# Linear-response VMC in one plasmon mode

**What is varied.** Let $H$ be Hermitian and time independent, and let $\Psi(p)$ depend holomorphically on complex parameters $p_i$. At $p=0$ the function $\Psi_0$ is normalised, has energy $E_0$, and has parameter derivatives $\Psi_i$ and $\Psi_{ij}$. The time-dependent variational principle makes the time integral of

$$L=\frac{\mathrm i\hbar}{2}\,\frac{\langle\Psi|\dot\Psi\rangle-\langle\dot\Psi|\Psi\rangle}{\langle\Psi|\Psi\rangle}-E,\qquad E=\frac{\langle\Psi|H|\Psi\rangle}{\langle\Psi|\Psi\rangle}$$

stationary.

**Why the derivatives are orthogonalised.** Multiplying $\Psi$ by a nonvanishing holomorphic function of $p$ changes $L$ by a total time derivative. The factor $\exp(-\sum_i p_i\langle\Psi_0|\Psi_i\rangle)$ turns the first derivatives into $\bar\Psi_i=\Psi_i-\langle\Psi_0|\Psi_i\rangle\Psi_0$, which we take to be linearly independent. "Optimised" means $\langle\bar\Psi_i|H-E_0|\Psi_0\rangle=0$ for every parameter allowed to move. Define

$$S_{ij}=\langle\bar\Psi_i|\bar\Psi_j\rangle,\quad A_{ij}=\langle\bar\Psi_i|H-E_0|\bar\Psi_j\rangle,\quad B_{ij}=\langle\Psi_{ij}|H-E_0|\Psi_0\rangle. \tag{1}$$

The factor also adds multiples of $\Psi_0$, $\Psi_i$ and $\Psi_j$ to $\Psi_{ij}$, and these drop out of $B$ at the optimum.

**Where second derivatives enter.** A linear equation of motion needs $L$ to second order in $p$, and at that order $\Psi_{ij}$ pairs with $\Psi_0$. Up to a constant and a total derivative,

$$L=\mathrm i\hbar\,p^\dagger S\dot p-p^\dagger Ap-\tfrac12\left(p^\dagger Bp^*+\text{c.c.}\right).$$

Varying $p^*$ gives $\mathrm i\hbar S\dot p=Ap+Bp^*$. Because $B$ couples $p$ to $p^*$, insert both signs of a real frequency, $p=Xe^{-\mathrm i\omega t}+Y^*e^{\mathrm i\omega t}$. Collect each exponential and conjugate the second equation:

$$\begin{pmatrix}A&B\\B^*&A^*\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\hbar\omega\begin{pmatrix}S&0\\0&-S^*\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}. \tag{2}$$

**The two special cases.** The linear method diagonalises $H$ in the span of $\Psi_0$ and the $\bar\Psi_i$. At the optimum $\Psi_0$ decouples, so the gaps solve $AX=\hbar\omega SX$, which is (2) with $B=0$.

For a Hartree–Fock determinant $\Phi$, take $\Psi=\exp(\sum p_{ai}c_a^\dagger c_i)\Phi$, summed over all occupied orbitals $i$ and virtual orbitals $a$. With canonical orbital energies $\epsilon$ and antisymmetrised two-electron integrals, the Slater–Condon rules give $S=1$ and

$$A_{ai,bj}=(\epsilon_a-\epsilon_i)\delta_{ab}\delta_{ij}+\langle aj\|ib\rangle,\qquad B_{ai,bj}=\langle ab\|ij\rangle.$$

Equation (2) is then the time-dependent Hartree–Fock (TDHF) equation.

**What variational Monte Carlo (VMC) samples.** Take electrons of mass $m$ at positions $\mathbf r_l$ in a periodic cell, with a local potential and real $\Psi_0$. Let $\langle\cdot\rangle$ be the average over $\Psi_0^2$ and $E_L=H\Psi_0/\Psi_0$ the local energy. For one Jastrow parameter, $\Psi=e^{pF}\Psi_0$ with real $F$ and $\langle F\rangle=0$, integration by parts gives

$$S=\langle F^2\rangle,\quad B=\langle F^2(E_L-E_0)\rangle,\quad A=B+\frac{\hbar^2}{2m}\Big\langle\sum_l|\nabla_lF|^2\Big\rangle. \tag{3}$$

Thus $B$ is the covariance of $F^2$ with the local energy, and it vanishes for an eigenstate. The roots of (2) are

$$\hbar\omega=\pm\frac{\sqrt{(A-B)(A+B)}}{S}. \tag{4}$$

**The density mode.** Consider $N$ unpolarised electrons of density $n$ and Fermi wave number $k_F$ on a neutralising background, in SI units. For a nonzero wave vector $\mathbf q$ of the cell, set

$$Q=\sqrt{\frac2N}\sum_l\cos(\mathbf q\cdot\mathbf r_l),\qquad K=\frac{\hbar^2q^2}{2m}.$$

Then

$$\frac{\hbar^2}{2m}\sum_l|\nabla_lQ|^2=K\Big[1-\frac1N\sum_l\cos(2\mathbf q\cdot\mathbf r_l)\Big]. \tag{5}$$

For a translation-invariant $\Psi_0$ the bracket averages to 1, so $F=Q$ gives $A-B=K$, the f-sum rule.

**Three premises leave one oscillator.** Write $\Psi=f(Q)D$, with $D$ the real closed-shell determinant of plane waves. The model assumes:

1. The bracket in (5) is replaced by 1.
2. Under $D^2$, $Q$ is Gaussian. Its variance is the large-$N$ ideal structure factor, the fraction of the Fermi sphere that a shift by $\mathbf q$ moves outside it: $s_0=3x/4-x^3/16$ for $x=q/k_F\le2$.
3. The Coulomb energy is replaced by the cosine part of its $\pm\mathbf q$ terms, $\tfrac12nv_qQ^2$, with $v_q=e^2/(\varepsilon_0q^2)$.

Since $D$ is an eigenfunction of the kinetic energy, a normalised $f$ adds to that energy $K$ times the Gaussian average of $|f'|^2$. Absorb the weight into $\psi=f\,e^{-Q^2/(4s_0)}$. Up to a constant, the energy becomes the expectation value of

$$h=-K\frac{d^2}{dQ^2}+\frac{W^2}{4K}Q^2,\qquad W^2=(\hbar\omega_p)^2+\Big(\frac K{s_0}\Big)^2, \tag{6}$$

where $(\hbar\omega_p)^2=2Knv_q$, that is, $\omega_p^2=ne^2/(\varepsilon_0m)$. The levels of $h$ are $(\nu+\tfrac12)W$ with $\nu=0,1,2,\dots$, so the model's plasmon energy is $W$.

**The matrices in closed form.** Choose the Jastrow factor $f=\exp(-uQ^2+pQ)$. Hold the real two-body coefficient $u$ fixed and let the one-body coefficient $p$ move. The reference is $\psi_0\propto e^{-Q^2/(4s)}$ with $1/s=1/s_0+4u>0$, and parity makes $p=0$ stationary for every such $u$. With $\lambda=sW/K$, applying $h$ gives

$$E_0=\frac W4\left(\lambda+\lambda^{-1}\right),\qquad E_L-E_0=\frac W4\left(\lambda-\lambda^{-1}\right)\Big(\frac{Q^2}{s}-1\Big).$$

Use $\langle Q^2\rangle=s$ and $\langle Q^4\rangle=3s^2$ in (3):

$$S=s,\qquad A=\frac{sW}{2}\left(\lambda+\lambda^{-1}\right),\qquad B=\frac{sW}{2}\left(\lambda-\lambda^{-1}\right).$$

These satisfy the sum rule $A-B=K$. Equation (2) becomes

$$\frac W2\begin{pmatrix}\lambda+\lambda^{-1}&\lambda-\lambda^{-1}\\ \lambda-\lambda^{-1}&\lambda+\lambda^{-1}\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\hbar\omega\begin{pmatrix}X\\-Y\end{pmatrix}. \tag{7}$$

Its roots are $\hbar\omega=\pm W$, and the positive root has $Y/X=(1-\lambda)/(1+\lambda)$. The response equation therefore returns the level spacing of $h$ whatever the value of $u$.

**Why $u$ drops out.** The parameter $p=\xi+\mathrm i\eta$ shifts the Gaussian to $\langle Q\rangle=2s\xi$ and gives it the phase $e^{\mathrm i\eta Q}$. At any amplitude,

$$E-E_0=\frac{W^2s^2}{K}\,\xi^2+K\eta^2=(A+B)\,\xi^2+(A-B)\,\eta^2.$$

The product of the two stiffnesses is $W^2s^2$, and the factor $s$ cancels against $S$ in (4).

**What dropping $B$ changes.** The linear-method gap is $A/S=\tfrac12W(\lambda+\lambda^{-1})$, which exceeds $W$ unless $\lambda=1$. It is the difference between the energies $3E_0$ of $Q\psi_0$ and $E_0$ of $\psi_0$. Each lies above its level of $h$ by the same factor $\tfrac12(\lambda+\lambda^{-1})$.

**Letting $u$ move too.** Equation (2) now requires $\partial E_0/\partial u=0$. This fixes $\lambda=1$, or

$$u=u_*=\frac14\Big(\frac WK-\frac1{s_0}\Big).$$

Then $\psi_0$ is the ground state of $h$ and $B=0$. The new direction $F=s-Q^2$ decouples from $Q$ by parity and has $S=2s^2$ and $A=4Ks$. The positive roots are $W$ and $2W$, the energies of one and two plasmons.

**The bare determinant at long wavelength.** At $u=0$ the factor $e^{pQ}$ is a product of one-electron factors, so $\Psi$ remains a determinant. Equation (7) is then TDHF restricted to one direction of orbital change, under the three premises. As $q\to0$, $K/s_0$ approaches $\tfrac23\hbar v_Fq$ with $v_F=\hbar k_F/m$, and the model gives

$$\omega^2=\omega_p^2+\tfrac49v_F^2q^2+O(q^4),\qquad \frac AS\simeq\frac{3\hbar\omega_p^2}{4v_Fq}.$$

The gap without $B$ diverges as $1/q$, while the root of (7) tends to $\hbar\omega_p$.

**Numbers.** Take $n=3/(4\pi r_s^3a_0^3)$, with $a_0$ the Bohr radius and $r_s$ = 4, and take $q/k_F$ = 0.2. Then $\hbar\omega_p$ = 5.891 eV, $K$ = 0.1253 eV and $s_0$ = 0.1495. The model has $W$ = 5.951 eV and $u_*$ = 10.2. The last column below is evaluated from (4).

| $u$ | $\lambda$ | $A/S$ (eV) | $B/S$ (eV) | $Y/X$ | $\hbar\omega$ (eV) |
|---|---|---|---|---|---|
| 0 | 7.10 | 21.55 | 20.71 | −0.753 | 5.951 |
| $u_*/2$ | 1.75 | 6.913 | 3.519 | −0.274 | 5.951 |
| $u_*$ | 1 | 5.951 | 0 | 0 | 5.951 |
| $2u_*$ | 0.538 | 7.132 | −3.931 | 0.300 | 5.951 |

At the longer wavelength $q/k_F$ = 0.02, the bare determinant gives $A/S$ = 208 eV, whereas (4) gives 5.892 eV.

The linear-method gap $A/S$ lies above the response root $\hbar\omega=W$ at every plotted $q/k_F$, both for the bare determinant and for $u=u_*/2$, with $r_s$ = 4 held fixed and $u_*$ evaluated at each $q$. As $q$ falls, the gap of the bare determinant joins its $1/q$ asymptote, while the gap at $u_*/2$ stays finite but remains too high. The root, which keeps $B$, is the same curve for every $u$ and levels off at $\hbar\omega_p$ = 5.891 eV.

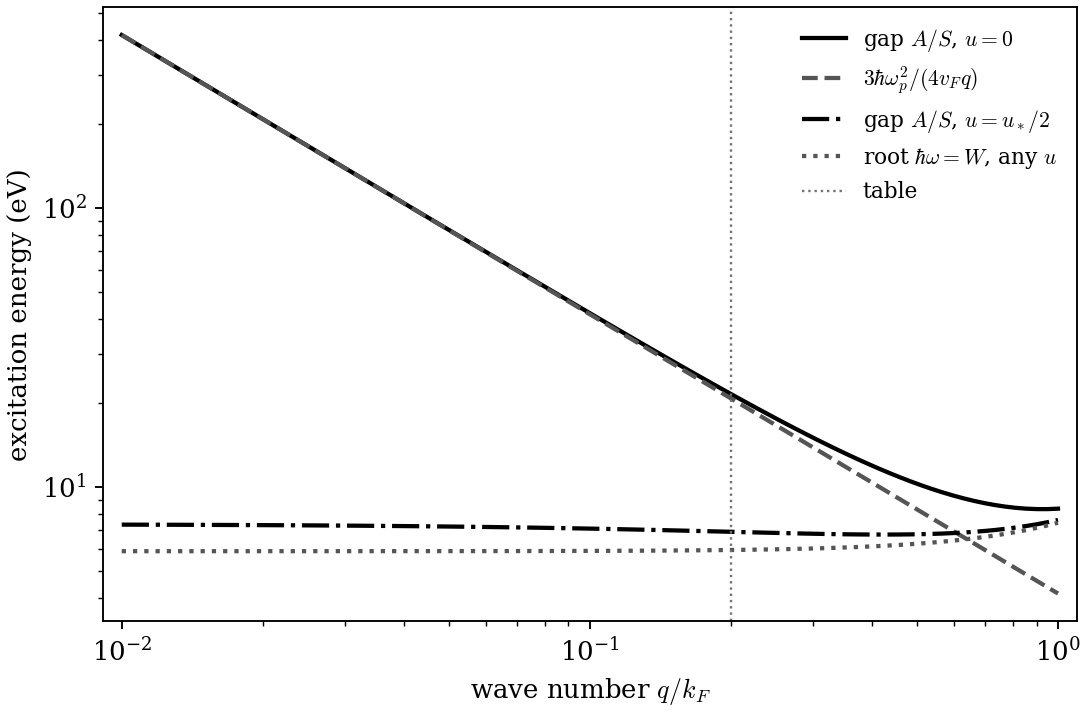

